# Frequency sum rules of the dynamic structure factor

In a classical liquid with pair forces, the frequency moments of order zero, two and four of the dynamic structure factor $S(k,\omega)$ are equal-time averages. They are fixed by the temperature, the density, the particle mass, the pair potential and the pair distribution function, and they follow without solving the equations of motion.

## 1. Premises and conventions

The derivation rests on four premises.

1. $N$ identical point particles of mass $m$ obey Newton's equations in a periodic cube of side $L$. The number density is $n=N/L^3$.
2. The potential energy is a sum over pairs, $U=\sum_{a<b}u(r_{ab})$, with $\mathbf r_{ab}=\mathbf r_a-\mathbf r_b$ taken to the nearest periodic image. The central potential $u$ is twice continuously differentiable as a function of the vector $\mathbf r$ and vanishes beyond a range $r_c<L/2$.
3. Angle brackets denote the canonical average over initial conditions at temperature $T$, with $\beta=1/k_\mathrm{B}T$.
4. In the limit $N,L\to\infty$ at fixed $n$, which is taken at the end, the fluid is homogeneous and isotropic.

The wave vector points along $z$. Its magnitude $k$ is a positive integer multiple of $2\pi/L$ and becomes a continuous variable in the limit of premise 4. We write $v_a$ for the $z$ component of the velocity of particle $a$, and $f_a=-\partial U/\partial z_a$ for the $z$ component of the force on it.

The Fourier component of the density and its correlation function are

$$\rho_k(t)=\sum_{a=1}^N e^{-ikz_a(t)},\qquad F(k,t)=\frac1N\langle\rho_k(t)\,\rho_k^*(0)\rangle .$$

Translation invariance gives $\langle\rho_k\rangle=0$ for $k\neq0$, so no mean has to be subtracted. The dynamic structure factor is defined by the transform pair

$$S(k,\omega)=\frac1{2\pi}\int_{-\infty}^{\infty}F(k,t)\,e^{i\omega t}\,dt,\qquad F(k,t)=\int_{-\infty}^{\infty}S(k,\omega)\,e^{-i\omega t}\,d\omega. \tag{1}$$

Its moments are taken without dividing by the area of the spectrum:

$$M_p(k)=\int_{-\infty}^{\infty}\omega^p\,S(k,\omega)\,d\omega .$$

The pair distribution function $g$ is defined by requiring, for any function $\varphi$ of the separation,

$$\Big\langle\sum_{a\neq b}\varphi(\mathbf r_{ab})\Big\rangle=Nn\int g(\mathbf r)\,\varphi(\mathbf r)\,d^3r, \tag{2}$$

where the sum runs over ordered pairs. Under premise 4, $g$ depends on the distance $r$ alone.

The canonical weight is a product of $e^{-\beta U}$ and one Gaussian for each velocity component. Velocities are therefore independent of positions and of one another. With $v_T^2=k_\mathrm{B}T/m$, the Gaussian integrals give $\langle v_a^2\rangle=v_T^2$ and $\langle v_a^4\rangle=3v_T^4$, so that

$$\langle v_av_b\rangle=v_T^2\,\delta_{ab},\qquad\langle v_a^2v_b^2\rangle=v_T^4\,(1+2\delta_{ab}). \tag{3}$$

## 2. Moments as equal-time averages

The motion conserves energy and, by Liouville's theorem, phase-space volume. The canonical ensemble is therefore stationary:

$$F(k,t-t')=\frac1N\langle\rho_k(t)\,\rho_k^*(t')\rangle. \tag{4}$$

By the Wiener–Khinchin theorem, the spectrum of a stationary variable with a continuous correlation function is non-negative, so $S(k,\omega)\ge0$.

Reversing all initial velocities leaves the canonical weight and $\rho_k(0)$ unchanged, and it turns $\rho_k(t)$ into $\rho_k(-t)$. Hence $F(k,-t)=F(k,t)$. By (1), $S(k,\omega)$ is then even in $\omega$, and the odd moments $M_1$ and $M_3$ vanish.

For the even moments we need the first two time derivatives of the density. The chain rule and Newton's equation $m\dot v_a=f_a$ give

$$\dot\rho_k=-ik\sum_a v_a\,e^{-ikz_a},\qquad\ddot\rho_k=-\sum_a\Big(k^2v_a^2+\frac{ik}{m}f_a\Big)e^{-ikz_a}. \tag{5}$$

Both are polynomials in the velocities with bounded coefficients, so both have finite mean squares. We may thus differentiate (4) $p$ times with respect to $t$ and $p$ times with respect to $t'$, for $p=0,1,2$. On the left, each derivative with respect to $t'$ brings a factor $-1$. Setting $t=t'$ leaves $(-1)^p$ times the derivative of order $2p$ of $F$ at zero time.

A non-negative spectrum has a finite moment of order $2p$ if its Fourier transform has a derivative of that order at the origin, and the moment is then obtained by differentiating under the integral sign. In the second integral of (1) this produces the factor $(-i\omega)^{2p}=(-1)^p\omega^{2p}$. The two calculations together give

$$M_{2p}=(-1)^p\,\frac{\partial^{2p}F}{\partial t^{2p}}\bigg|_{t=0}=\frac1N\bigg\langle\Big|\frac{d^p\rho_k}{dt^p}\Big|^2\bigg\rangle. \tag{6}$$

## 3. The zeroth and second moments

Abbreviate the phase factor of a pair as $E_{ab}=e^{-ik(z_a-z_b)}$, so that $E_{aa}=1$. For $p=0$, equation (6) gives the static structure factor $S(k)$:

$$M_0=\frac1N\sum_{a,b}\langle E_{ab}\rangle\equiv S(k)=1+n\int[g(r)-1]\cos kz\;d^3r. \tag{7}$$

The terms with $a=b$ supply the 1, and the others are evaluated with (2). The sine part cancels between the pairs $(a,b)$ and $(b,a)$. Replacing $g$ by $g-1$ changes nothing, because $\cos kz$ integrates to zero over the box. Removing the diagonal terms from (7) gives

$$\frac1N\sum_{a\neq b}\langle E_{ab}\rangle=S(k)-1. \tag{8}$$

For $p=1$, insert $\dot\rho_k$ from (5) and factor the average into a velocity part and a position part:

$$M_2=\frac{k^2}{N}\sum_{a,b}\langle v_av_b\rangle\langle E_{ab}\rangle=v_T^2k^2=\frac{k_\mathrm{B}T}{m}k^2. \tag{9}$$

By (3), the terms with $a\neq b$ vanish. The second moment is therefore independent of the interaction.

## 4. The fourth moment

### An identity for averages that contain a force

The Boltzmann factor obeys $f_a\,e^{-\beta U}=k_\mathrm{B}T\,\partial e^{-\beta U}/\partial z_a$. Multiply this by a periodic, continuously differentiable function $A$ of the positions and integrate by parts in $z_a$. The boundary terms cancel by periodicity, which leaves Yvon's identity:

$$\langle f_aA\rangle=-k_\mathrm{B}T\,\Big\langle\frac{\partial A}{\partial z_a}\Big\rangle. \tag{10}$$

For $a\neq b$ we have $\partial E_{ab}/\partial z_a=-ikE_{ab}$ and $\partial E_{ab}/\partial z_b=+ikE_{ab}$, whereas $E_{aa}$ is constant. Choosing $A=E_{ab}$ therefore gives

$$\langle f_aE_{ab}\rangle=-\langle f_bE_{ab}\rangle=ik\,k_\mathrm{B}T\,(1-\delta_{ab})\langle E_{ab}\rangle. \tag{11}$$

### Splitting the average

For $p=2$, equations (5) and (6) give

$$M_4=\frac1N\sum_{a,b}\Big\langle\Big(k^2v_a^2+\frac{ik}{m}f_a\Big)\Big(k^2v_b^2-\frac{ik}{m}f_b\Big)E_{ab}\Big\rangle=Q_{vv}+Q_{vf}+Q_{ff}.$$

The three parts collect the products with no force, one force and two forces.

**No force.** The second relation in (3) and the definition of $S(k)$ give

$$Q_{vv}=\frac{k^4v_T^4}{N}\sum_{a,b}(1+2\delta_{ab})\langle E_{ab}\rangle=k^4v_T^4\,[S(k)+2].$$

**One force.** Forces depend on positions alone, so each squared velocity averages to $v_T^2$. Equations (11) and (8) then give

$$Q_{vf}=\frac{ik^3v_T^2}{mN}\sum_{a,b}\langle(f_a-f_b)E_{ab}\rangle=-2k^4v_T^4\,[S(k)-1].$$

**Two forces.** Apply (10) with $A=f_bE_{ab}$, which is continuously differentiable by premise 2. Write $U_{ab}=\partial^2U/\partial z_a\partial z_b$, so that $\partial f_b/\partial z_a=-U_{ab}$. The product rule gives

$$\langle f_af_bE_{ab}\rangle=k_\mathrm{B}T\,\langle U_{ab}E_{ab}\rangle+ik\,k_\mathrm{B}T\,(1-\delta_{ab})\langle f_bE_{ab}\rangle .$$

By (11), the last term equals $(k\,k_\mathrm{B}T)^2(1-\delta_{ab})\langle E_{ab}\rangle$. Multiplying by $k^2/(m^2N)$, summing over $a$ and $b$, and using (8), we obtain

$$Q_{ff}=\frac{k^2v_T^2}{mN}\sum_{a,b}\langle U_{ab}E_{ab}\rangle+k^4v_T^4\,[S(k)-1].$$

### Adding the parts

The terms proportional to $k^4v_T^4$ carry the total coefficient $(S+2)-2(S-1)+(S-1)=3$. The static structure factor thus drops out:

$$M_4=k^2v_T^2\Big[3k^2v_T^2+\frac1{mN}\sum_{a,b}\langle U_{ab}E_{ab}\rangle\Big]. \tag{12}$$

Now use the pair form of $U$, and write $u_{zz}=\partial^2u/\partial z^2$, which is even in $\mathbf r$. For $a\neq b$, a single pair term depends on both coordinates, and it depends on them through their difference, so $U_{ab}=-u_{zz}(\mathbf r_{ab})$. A diagonal element collects all partners of particle $a$, so $U_{aa}=\sum_{b\neq a}u_{zz}(\mathbf r_{ab})$. Therefore

$$\sum_{a,b}U_{ab}E_{ab}=\sum_{a\neq b}u_{zz}(\mathbf r_{ab})\,(1-E_{ab})=\sum_{a\neq b}u_{zz}(\mathbf r_{ab})\,[1-\cos k(z_a-z_b)].$$

The sine terms have again cancelled between $(a,b)$ and $(b,a)$. Average this expression with (2), insert it into (12), and divide by (9). Together with (7) and (9), the result is the set of sum rules

$$\boxed{\begin{aligned}M_0&=S(k),\qquad M_2=\frac{k_\mathrm{B}T}{m}k^2,\\ \frac{M_4}{M_2}\equiv\omega_L^2(k)&=\frac{3k_\mathrm{B}T}{m}k^2+\frac nm\int g(r)\,(1-\cos kz)\,\frac{\partial^2u}{\partial z^2}\,d^3r .\end{aligned}} \tag{13}$$

They hold for every $k>0$ under premises 1 to 4. We call the two terms of $\omega_L^2$ the kinetic term and the interaction term.

The longitudinal current $J_k=\sum_av_ae^{-ikz_a}$ obeys $\dot\rho_k=-ikJ_k$ by (5). Its spectrum, defined in the same way as that of the density, is therefore $\omega^2S(k,\omega)/k^2$. It follows that $\omega_L$ is the root-mean-square frequency of the longitudinal current spectrum.

## 5. Radial form and limits

Let $\mu=z/r$, and let primes denote derivatives with respect to $r$. Differentiating $\partial u/\partial z=u'z/r$ once more gives

$$u_{zz}=\frac{u'}{r}+\mu^2\Big(u''-\frac{u'}{r}\Big).$$

With $x=kr$, the two angular averages needed in (13) are

$$\frac12\int_{-1}^1(1-\cos x\mu)\,d\mu=1-j_0(x),\qquad\frac12\int_{-1}^1\mu^2(1-\cos x\mu)\,d\mu=\frac{1-j_0(x)+2j_2(x)}{3}.$$

The second follows from two integrations by parts. The spherical Bessel functions are

$$j_0(x)=\frac{\sin x}{x},\qquad j_2(x)=\Big(\frac3{x^3}-\frac1x\Big)\sin x-\frac{3\cos x}{x^2}.$$

Collecting the coefficients of $1-j_0$ and of $j_2$ reduces the interaction term to a single integral:

$$\omega_L^2=3v_T^2k^2+\frac{4\pi n}{3m}\int_0^{r_c}r^2g\,\Big\{\Big(u''+\frac{2u'}r\Big)[1-j_0(kr)]+2\Big(u''-\frac{u'}r\Big)j_2(kr)\Big\}\,dr. \tag{14}$$

**Long wavelengths.** For $kr_c\ll1$, the leading terms $1-j_0\simeq x^2/6$ and $j_2\simeq x^2/15$ apply over the whole range of integration. The expression in braces becomes $k^2r^2(3u''+2u'/r)/10$. Hence $\omega_L/k$ tends to a speed $c_\infty$ given by

$$c_\infty^2=3v_T^2+\frac{2\pi n}{15m}\int_0^{r_c}r^4g\,\Big(3u''+\frac{2u'}r\Big)dr. \tag{15}$$

**Short wavelengths.** The product $g\,u_{zz}$ is integrable, so by the Riemann–Lebesgue lemma the cosine part of (13) tends to zero as $k\to\infty$. The interaction term then tends to the constant

$$\omega_E^2=\frac nm\int g\,u_{zz}\,d^3r=\frac{4\pi n}{3m}\int_0^{r_c}r^2g\,\Big(u''+\frac{2u'}r\Big)dr. \tag{16}$$

This defines the Einstein frequency $\omega_E$. Setting $A=f_a$ in (10) gives $\langle f_a^2\rangle=k_\mathrm{B}T\langle U_{aa}\rangle=m\,k_\mathrm{B}T\,\omega_E^2$, so $\omega_E^2$ measures the mean square force on a particle and cannot be negative.

**Free particles.** For $u=0$ the positions are independent and uniform, and the terms of $F$ with $a\neq b$ average to zero. What remains is $F=\langle e^{-ikv_at}\rangle=\exp(-v_T^2k^2t^2/2)$. Its derivatives at $t=0$ give $M_0=1$, $M_2=v_T^2k^2$ and $M_4=3v_T^4k^4$, in agreement with (13).

## 6. An inequality between the moments

Since the spectrum is non-negative,

$$\int\Big(\omega^2-\frac{M_2}{M_0}\Big)^2S(k,\omega)\,d\omega=M_4-\frac{M_2^2}{M_0}\ge0 .$$

Inserting (13) turns this into a lower bound on the static structure factor:

$$S(k)\ge S_{\min}(k)\equiv\frac{v_T^2k^2}{\omega_L^2(k)}. \tag{17}$$

Equality holds when the whole spectrum is concentrated at the two frequencies $\pm\sqrt{M_2/M_0}$.

For a one-component fluid with finite isothermal compressibility $\kappa_T$, the compressibility equation states that $S(k)\to n\,k_\mathrm{B}T\,\kappa_T$ as $k\to0$. In this limit (17) becomes $c_\infty^2\ge1/(mn\kappa_T)$. The speed $c_\infty$ is thus at least as large as the isothermal sound speed $(mn\kappa_T)^{-1/2}$.

## 7. Moments from an inelastic X-ray spectrum

Let a photon transfer momentum $\hbar k$ and energy $\hbar\omega$ to the liquid. As an additional premise, take the intensity recorded at fixed $k$ to be the classical spectrum, convolved with a resolution function $R$ and multiplied by a factor $B(k)$ that does not depend on frequency:

$$I(k,\omega)=B(k)\int S(k,\omega')\,R(\omega-\omega')\,d\omega'.$$

We take $R$ to be even, with unit area and finite second and fourth moments $R_2$ and $R_4$. To find the moments $I_p$ of the intensity, write $\omega=\omega'+(\omega-\omega')$ and expand $\omega^p$ by the binomial theorem. The odd powers integrate to zero, which leaves

$$I_0=BM_0,\qquad I_2=B\,(M_2+R_2M_0),\qquad I_4=B\,(M_4+6R_2M_2+R_4M_0).$$

The second sum rule fixes the unknown scale as $B=(I_2-R_2I_0)/(v_T^2k^2)$. Eliminating $B$ gives

$$S(k)=\frac{v_T^2k^2\,I_0}{I_2-R_2I_0},\qquad\omega_L^2=\frac{I_4-6R_2I_2+(6R_2^2-R_4)\,I_0}{I_2-R_2I_0}. \tag{18}$$

Both quantities therefore follow from a spectrum recorded in arbitrary intensity units.

## 8. Numerical illustration: a model of liquid aluminium

Take atoms with the mass of aluminium, 26.98 amu, at a temperature of 1000 K. The thermal speed is then $v_T$ = 555 m/s. This fixes $M_2$ at every wave number, whatever the pair potential.

The fourth moment needs a model for $u$ and $g$. We assume a number density $n$ = 50 nm⁻³ and the repulsive potential

$$u(r)=\varepsilon\,w^4\quad(r<r_c),\qquad w=1-s^2,\qquad s=r/r_c,$$

with $u=0$ beyond $r_c$. The assumed parameters are $\varepsilon$ = 3 eV and $r_c$ = 0.35 nm. This potential is a polynomial in the Cartesian coordinates inside its range and vanishes at $r_c$ together with its first three derivatives, so it satisfies premise 2.

The integrals (14) to (16) involve $g$ within the range of the potential. There we assume

$$g(r)=\exp\Big[-\beta u(r)+\frac{r_c-r}{\ell}\Big],$$

with an assumed length $\ell$ = 0.05 nm. This form is a separate assumption and is not computed from $u$. It places $4\pi n\int_0^{r_c}r^2g\,dr$ = 10.6 neighbours within the range of each atom. Every number below that involves $u$ or $g$ belongs to this model and is not a property of real aluminium.

Differentiating the potential gives the combinations that enter the integrals:

$$u''+\frac{2u'}r=\frac{24\varepsilon}{r_c^2}w^2(2s^2-w),\qquad u''-\frac{u'}r=\frac{48\varepsilon}{r_c^2}s^2w^2,\qquad3u''+\frac{2u'}r=\frac{8\varepsilon}{r_c^2}w^2(18s^2-5w).$$

Numerical integration of (15) and (16) yields $c_\infty$ = 4.14 km/s and $\hbar\omega_E$ = 15.7 meV. Equations (9), (14) and (17) give the table, in which frequencies are expressed as energy transfers.

| $k$ (nm⁻¹) | $\hbar\sqrt{M_2}$ (meV) | $\hbar\omega_L$ (meV) | Interaction share of $\omega_L^2$ (%) | $S_{\min}$ |
|---|---|---|---|---|
| 2 | 0.731 | 5.39 | 94.5 | 0.0184 |
| 5 | 1.83 | 12.8 | 93.9 | 0.0203 |
| 10 | 3.65 | 21.4 | 91.3 | 0.0291 |
| 15 | 5.48 | 23.7 | 83.9 | 0.0536 |
| 25 | 9.13 | 19.9 | 36.9 | 0.210 |
| 60 | 21.9 | 41.3 | 15.4 | 0.282 |

The interaction term supplies more than half of $\omega_L^2$ in the first four rows and less than half in the last two. The frequency $\omega_L$ is lower at 25 nm⁻¹ than at 15 nm⁻¹. Since the kinetic term grows with $k$, this drop comes from the interaction term.

Equation (14) splits $\omega_L^2$ into a kinetic and an interaction term, and the figure shows $\hbar\omega_L$ for the model at $T$ = 1000 K and $n$ = 50 nm⁻³ together with the value that each term would give alone, so that the two lower curves add in quadrature. The interaction term dominates at small $k$ and then oscillates with decreasing amplitude about the Einstein limit (16), $\hbar\omega_E$ = 15.7 meV. Its first oscillation produces the maximum and the minimum of $\omega_L$, beyond which the growing kinetic term takes over.

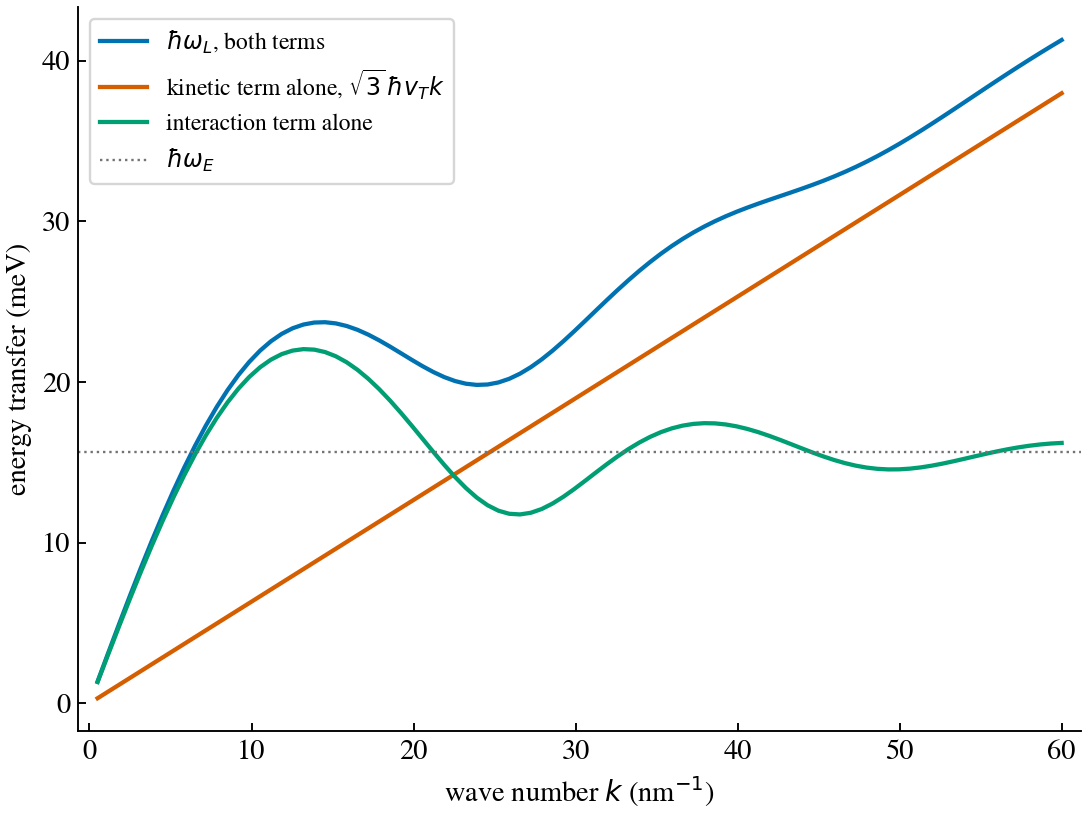

For an equilibrium liquid with this $u$ and $g$, an X-ray spectrum recorded at $k$ = 15 nm⁻¹ and reduced with (18) gives $\hbar\omega_L$ = 23.7 meV and a static structure factor of at least 0.0536.